\section*{Intrinsic--extrinsic interference in a plasmon satellite}

When a photon ejects a core electron from a metal line, two charges appear in the conduction electrons at the same moment: a positive core hole that stays, and an electron that leaves. Both can excite plasmons. Each plasmon costs the photoelectron one quantum of energy, which moves it from the main line into a satellite. Excitation by the hole is called intrinsic, excitation by the departing electron extrinsic. The two amplitudes refer to the same plasmon and must be added before squaring. This tutorial derives the resulting interference term and its dependence on the speed of the electron.

\section*{1. Premises and conventions}

SI units are used, $e>0$ is the elementary charge, and $\omega$ is an angular frequency. The solid is a box of volume $V$, so that $\sum_{\mathbf q}\to V\int d^3q/(2\pi)^3$. The premises are:

\begin{enumerate}
\item The conduction electrons respond as independent harmonic oscillators (bosons) with wave vector $\mathbf q$, frequency $\omega_q$ and operators $b_{\mathbf q}$, $b_{\mathbf q}^\dagger$, where $[b_{\mathbf q},b_{\mathbf q}^\dagger]=1$. They start in their ground state.
\item Charges couple linearly to the oscillators. An electron at $\mathbf r$ has the interaction energy $\sum_{\mathbf q} g_q\,(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+b_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf r})$ with real $g_q$. A hole has the opposite sign.
\item The hole is a fixed point charge at the origin, created at $t=0$, with infinite lifetime.
\item The electron follows the prescribed path $\mathbf r=\mathbf v t$, with constant nonrelativistic velocity. Its recoil and its slowing down are left out.
\item The coupling of the electron fades as $e^{-\eta t}$ with $\eta>0$. This models its departure from the solid, and $\eta$ is made small compared with $\omega_q$ at the end.
\end{enumerate}

For $t>0$ the Hamiltonian of the oscillators is therefore
\begin{equation}
H(t)=\sum_{\mathbf q}\Big\{\hbar\omega_q b_{\mathbf q}^\dagger b_{\mathbf q}
+g_q\big[(e^{i\mathbf q\cdot\mathbf v t-\eta t}-1)\,b_{\mathbf q}+\text{h.c.}\big]\Big\}.
\end{equation}
The $-1$ is the hole, and the exponential is the electron. At $t=0$ they cancel, because both charges sit at the same point.

\section*{2. The driven oscillator}

The Heisenberg equation $i\hbar\,\dot b_{\mathbf q}=[b_{\mathbf q},H]$ gives
\begin{equation}
i\dot b_{\mathbf q}=\omega_q b_{\mathbf q}+\frac{g_q}{\hbar}\left(e^{-i\mathbf q\cdot\mathbf v t-\eta t}-1\right).
\end{equation}
It is linear, so its solution is $b_{\mathbf q}(t)=b_{\mathbf q}(0)e^{-i\omega_q t}+\beta_{\mathbf q}(t)$, where $\beta_{\mathbf q}$ is an ordinary number with $\beta_{\mathbf q}(0)=0$:
\begin{equation}
\beta_{\mathbf q}(t)=\frac{i g_q}{\hbar}\int_0^t dt'\,e^{-i\omega_q(t-t')}\left(1-e^{-i\mathbf q\cdot\mathbf v t'-\eta t'}\right).
\end{equation}
Both integrals are elementary:
\begin{equation}
\beta_{\mathbf q}(t)=\frac{g_q}{\hbar}\left[\frac{1-e^{-i\omega_q t}}{\omega_q}
-\frac{e^{-i\mathbf q\cdot\mathbf v t-\eta t}-e^{-i\omega_q t}}{\omega_q-\mathbf q\cdot\mathbf v+i\eta}\right].
\end{equation}

\section*{3. Counting the quanta that remain}

After the electron has gone, the hole still pulls on the oscillators. Quanta must then be counted from the new equilibrium. Completing the square for one oscillator gives
\begin{equation}
\hbar\omega_q b^\dagger b-g_q(b+b^\dagger)=\hbar\omega_q B^\dagger B-\frac{g_q^2}{\hbar\omega_q},
\qquad B=b-\frac{g_q}{\hbar\omega_q}.
\end{equation}
The static displacement $g_q/\hbar\omega_q$ is the screening cloud of the hole, and $B^\dagger B$ counts the excitations above it. Subtracting the displacement from the solution of Section 2 and collecting the terms with $e^{-i\omega_q t}$ gives
\begin{equation}
B_{\mathbf q}(t)=\left[b_{\mathbf q}(0)-A_{\mathbf q}\right]e^{-i\omega_q t}
-\frac{g_q}{\hbar}\,\frac{e^{-i\mathbf q\cdot\mathbf v t-\eta t}}{\omega_q-\mathbf q\cdot\mathbf v+i\eta},
\end{equation}
\begin{equation}
A_{\mathbf q}=\frac{g_q}{\hbar}\left[\frac1{\omega_q}-\frac1{\omega_q-\mathbf q\cdot\mathbf v+i\eta}\right].
\end{equation}
The last term of $B_{\mathbf q}(t)$ travels with the electron and dies out for $\eta t\gg1$. What remains is free ringing with amplitude $A_{\mathbf q}$. Its first part is intrinsic and its second part extrinsic.

The initial state obeys $b_{\mathbf q}(0)|0\rangle=0$, hence at late times $B_{\mathbf q}(t)|0\rangle=-A_{\mathbf q}e^{-i\omega_q t}|0\rangle$. An eigenstate of the lowering operator is a coherent state, and its number of quanta has a Poisson distribution with mean $|A_{\mathbf q}|^2$. The modes are independent, so the total number $N$ is also Poisson distributed:
\begin{equation}
P_N=e^{-\bar n}\frac{\bar n^N}{N!},\qquad \bar n=\sum_{\mathbf q}|A_{\mathbf q}|^2 .
\end{equation}
If all modes have the frequency $\omega_p$, energy conservation places the electrons with $N$ quanta at $N\hbar\omega_p$ below the main line. The first satellite then has the area $P_1/P_0=\bar n$ relative to the main line.

\section*{4. Why a slow electron suppresses the satellite}

Away from the resonance $\omega_q=\mathbf q\cdot\mathbf v$, the limit $\eta\to0$ gives
\begin{equation}
A_{\mathbf q}=\frac{g_q}{\hbar}\left[\frac1{\omega_q}-\frac1{\omega_q-\mathbf q\cdot\mathbf v}\right]
=-\frac{g_q}{\hbar\omega_q}\,\frac{\mathbf q\cdot\mathbf v}{\omega_q-\mathbf q\cdot\mathbf v}.
\end{equation}
For $v\to0$ at fixed $\mathbf q$ the amplitude vanishes. For $q\to0$ at fixed $v$ and nonzero $\omega_q$, it vanishes relative to the intrinsic amplitude $g_q/\hbar\omega_q$. In both cases $|\mathbf q\cdot\mathbf v|\ll\omega_q$: the force on the oscillator, which starts at zero, changes slowly compared with the oscillation, and the oscillator follows it with a ringing amplitude much smaller than the static displacement $g_q/\hbar\omega_q$.

\section*{5. The plasmon coupling}

Now let the bosons be plasmons with one frequency $\omega_p$ for $q<q_c$ and no modes above $q_c$. Their coupling follows from one more premise: for $q<q_c$ they screen a static charge completely.

The hole displaces each oscillator by $g_q/\hbar\omega_p$. By premise 2, this cloud gives a test electron the energy $\sum_{\mathbf q}(2g_q^2/\hbar\omega_p)\,e^{i\mathbf q\cdot\mathbf r}$, where the terms $\mathbf q$ and $-\mathbf q$ have been combined. The bare attraction to the hole is $-\sum_{\mathbf q}(e^2/\varepsilon_0Vq^2)\,e^{i\mathbf q\cdot\mathbf r}$. Complete screening requires the sum to vanish for each $\mathbf q$, so
\begin{equation}
g_q^2=\frac{\hbar\omega_p\,e^2}{2\varepsilon_0Vq^2}.
\end{equation}
Since $g_q\propto1/q$, the intrinsic and extrinsic amplitudes each diverge for $q\to0$, while their sum $A_{\mathbf q}$ stays finite.

\section*{6. Three contributions to the satellite}

Squaring $A_{\mathbf q}$ splits the mean number into $\bar n=n_{\rm i}+n_{\rm x}+n_{\rm int}$. With $\Delta=\omega_p-\mathbf q\cdot\mathbf v$,
\begin{equation}
n_{\rm i}=\sum_{\mathbf q}\frac{g_q^2}{\hbar^2\omega_p^2},\quad
n_{\rm x}=\sum_{\mathbf q}\frac{g_q^2}{\hbar^2}\frac1{\Delta^2+\eta^2},\quad
n_{\rm int}=-2\sum_{\mathbf q}\frac{g_q^2}{\hbar^2\omega_p}\frac{\Delta}{\Delta^2+\eta^2}.
\end{equation}

\paragraph{Intrinsic part.} The factor $q^2$ in $d^3q=4\pi q^2dq$ cancels the $1/q^2$ of the coupling, which leaves
\begin{equation}
n_{\rm i}=\int_0^{q_c}\frac{4\pi q^2dq}{(2\pi)^3}\,\frac{e^2}{2\varepsilon_0\hbar\omega_p q^2}
=\frac{e^2q_c}{4\pi^2\varepsilon_0\hbar\omega_p}.
\end{equation}
It does not depend on $v$. The same cancellation gives every interval $dq$ equal weight in the other two sums.

\paragraph{Extrinsic part.} Let $\mu$ be the cosine of the angle between $\mathbf q$ and $\mathbf v$. The angular average is
\begin{equation}
\frac12\int_{-1}^{1}\frac{d\mu}{\Delta^2+\eta^2}
=\frac1{2qv\eta}\left[\arctan\frac{\omega_p+qv}{\eta}-\arctan\frac{\omega_p-qv}{\eta}\right].
\end{equation}
Multiplied by $\eta$, it stays bounded and tends for $\eta\to0$ to $\pi/(2qv)$ if $qv>\omega_p$, and to zero if $qv<\omega_p$. Define the path length weighted with the squared coupling, $\ell=\int_0^\infty v\,e^{-2\eta t}dt=v/2\eta$. For $q_cv>\omega_p$, integration over $q$ from $\omega_p/v$ to $q_c$ gives the part that grows with path length:
\begin{equation}
n_{\rm x}\simeq\frac{\ell}{\lambda},\qquad
\frac1\lambda=\frac{e^2\omega_p}{4\pi\varepsilon_0\hbar v^2}\,\ln\frac{q_cv}{\omega_p}.
\end{equation}
This is energy loss along the path, with $\lambda$ as the mean distance between losses.

\paragraph{Interference part.} Its angular average is
\begin{equation}
\frac12\int_{-1}^{1}\frac{\Delta\,d\mu}{\Delta^2+\eta^2}
=\frac1{4qv}\ln\frac{(\omega_p+qv)^2+\eta^2}{(\omega_p-qv)^2+\eta^2}
\;\longrightarrow\;\frac1{2qv}\ln\left|\frac{\omega_p+qv}{\omega_p-qv}\right| .
\end{equation}
The limit $\eta\to0$ leaves a logarithmic singularity at $qv=\omega_p$. It is integrable, so the limit may be taken inside the integral over $q$. The interference therefore has a finite limit that does not grow with $\ell$. With $x=qv/\omega_p$ and $X=q_cv/\omega_p$,
\begin{equation}
n_{\rm int}=-n_{\rm i}\,\frac{F(X)}{X},\qquad
F(X)=\int_0^X\frac{dx}{x}\,\ln\left|\frac{1+x}{1-x}\right| .
\end{equation}

\section*{7. Low speed: complete cancellation}

For $X<1$ no mode reaches the resonance, and $\eta$ can be set to zero in all three parts. The angular average of $1/(1-x\mu)^2$ is $1/(1-x^2)$, whose integral from $0$ to $X$ is $\operatorname{artanh}X$. Hence
\begin{equation}
\bar n=n_{\rm i}\left[1-\frac{F(X)}{X}+\frac{\operatorname{artanh}X}{X}\right]\qquad(X<1).
\end{equation}
Expanding the logarithm gives $F(X)=2X+2X^3/9+\dots$, and $\operatorname{artanh}X=X+X^3/3+\dots$. The constant terms in the bracket are $1-2+1=0$, and the next order leaves
\begin{equation}
\bar n\to n_{\rm i}\,\frac{X^2}{9}\qquad(X\to0).
\end{equation}
The satellite disappears with the square of the speed, although the intrinsic part alone is constant.

\section*{8. High speed: a slow approach to the sudden limit}

For $X>1$ the integral is found in two steps. First, the series $\ln[(1+x)/(1-x)]=2\sum_{n\ge0}x^{2n+1}/(2n+1)$ gives
\begin{equation}
F(1)=2\sum_{n=0}^{\infty}\frac1{(2n+1)^2}=\frac{\pi^2}4 .
\end{equation}
Second, the substitution $x\to1/x$ changes the sign of $dx/x$, which is absorbed by exchanging the limits, and leaves the absolute value of the logarithm's argument unchanged:
\begin{equation}
\left|\frac{1+1/x}{1-1/x}\right|=\left|\frac{x+1}{x-1}\right| .
\end{equation}
The integral from $X$ to infinity therefore equals the integral from $0$ to $1/X$. With $X=1$ this gives $F(\infty)=2F(1)=\pi^2/2$, and in general
\begin{equation}
F(X)=\frac{\pi^2}2-F\!\left(\frac1X\right).
\end{equation}
For large $X$ the last term tends to $2/X$. Inserting $n_{\rm i}/X=e^2/(4\pi^2\varepsilon_0\hbar v)$ yields
\begin{equation}
n_{\rm int}=-\frac{e^2}{8\varepsilon_0\hbar v}\left[1-\frac4{\pi^2X}+\dots\right].
\end{equation}
Both $\omega_p$ and $q_c$ have dropped out of the leading term. It equals $-\pi/2$ times $e^2/(4\pi\varepsilon_0\hbar v)$, the ratio written $e^2/\hbar v$ in Gaussian units. In the sudden limit the interference is zero. It is approached as $1/v$, that is, as the inverse square root of the kinetic energy. Halving the leading term takes four times the kinetic energy.

\section*{9. Illustration: the Al 2p satellite up to 1.5 keV}

Consider the 2p line of an aluminium wiring film with a (100) surface. The compiled work function is $\Phi=$ 4.31 eV (Tran 2019). The remaining parameters belong to a model metal and are assumed: a plasmon energy $\hbar\omega_p$ of 15 eV, a cutoff $q_c$ of 12 nm$^{-1}$, and a free-electron band whose bottom lies $E_F=$ 12 eV below the Fermi level. The results are those of this model.

Let $E$ be the kinetic energy of the main-line electron outside the surface. Inside, measured from the band bottom, it is
\begin{equation}
T=E+\Phi+E_F,\qquad v=\sqrt{2T/m_e}.
\end{equation}
An electron that has lost one plasmon can leave if $E\ge\hbar\omega_p$, so the satellite threshold is $E=\hbar\omega_p$. The intrinsic part is $n_{\rm i}=$ 0.367 at every energy. The formulas of Sections 6 and 8 give:

\begin{center}
\begin{tabular}{rrrrrr}
$E$ (eV) & $T$ (eV) & $\hbar\omega_p/T$ & $X$ & $n_{\rm int}$ & $|n_{\rm int}|/n_{\rm i}$\\
\hline
15 & 31.3 & 0.479 & 1.75 & $-$0.785 & 2.14\\
100 & 116.3 & 0.129 & 3.37 & $-$0.472 & 1.29\\
400 & 416.3 & 0.0360 & 6.37 & $-$0.266 & 0.725\\
1500 & 1516.3 & 0.00989 & 12.2 & $-$0.144 & 0.392
\end{tabular}
\end{center}

The third column compares one energy loss with the kinetic energy. Constant speed requires this ratio to be small. At threshold it is not, so the first row is an extrapolation of the prescribed-path model.

In the first two rows the interference is larger in magnitude than the intrinsic part. Their sum is then negative and cannot be a satellite area by itself. Since $\bar n$ is a sum of squares, the extrinsic part must at least make up the difference.

At what kinetic energy does the interference become smaller in magnitude than the intrinsic part? The figure shows $|n_{\rm int}|$ and $n_{\rm i}$ against $E$, with $\hbar\omega_p=$ 15 eV, $q_c=$ 12 nm$^{-1}$, $E_F=$ 12 eV and $\Phi=$ 4.31 eV held fixed. The curves cross between 100 and 400 eV, and beyond the crossing the interference falls ever more slowly, remaining clearly above zero at 1500 eV.

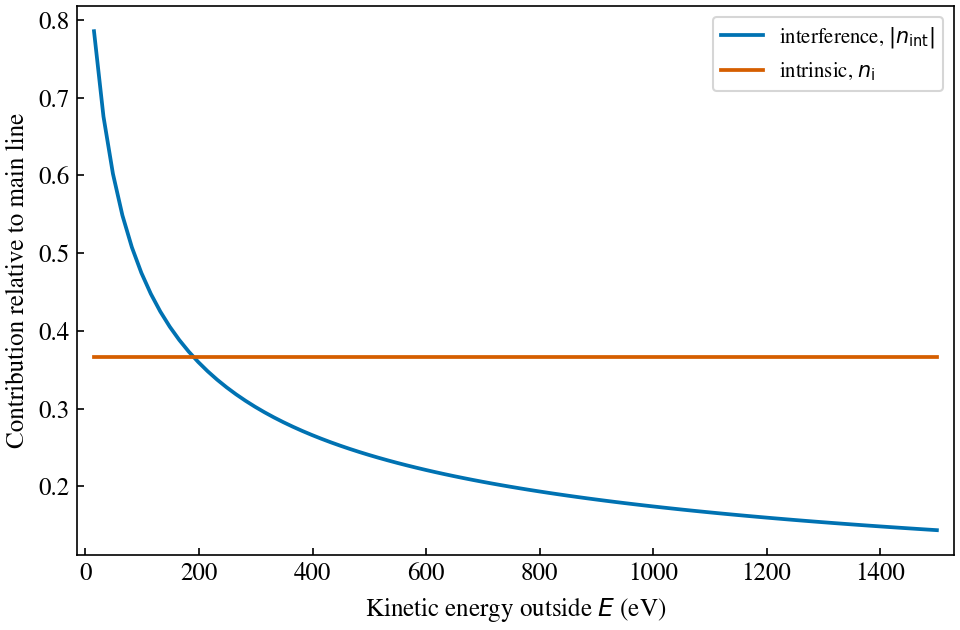

From the third row to the fourth, $E$ rises by a factor of 3.75, while the interference shrinks by a factor of 1.85. At 1500 eV it still cancels more than a third of the intrinsic contribution. An analysis that adds intrinsic and extrinsic areas without the interference term would therefore overestimate this model's satellite by 0.144 of the main-line area.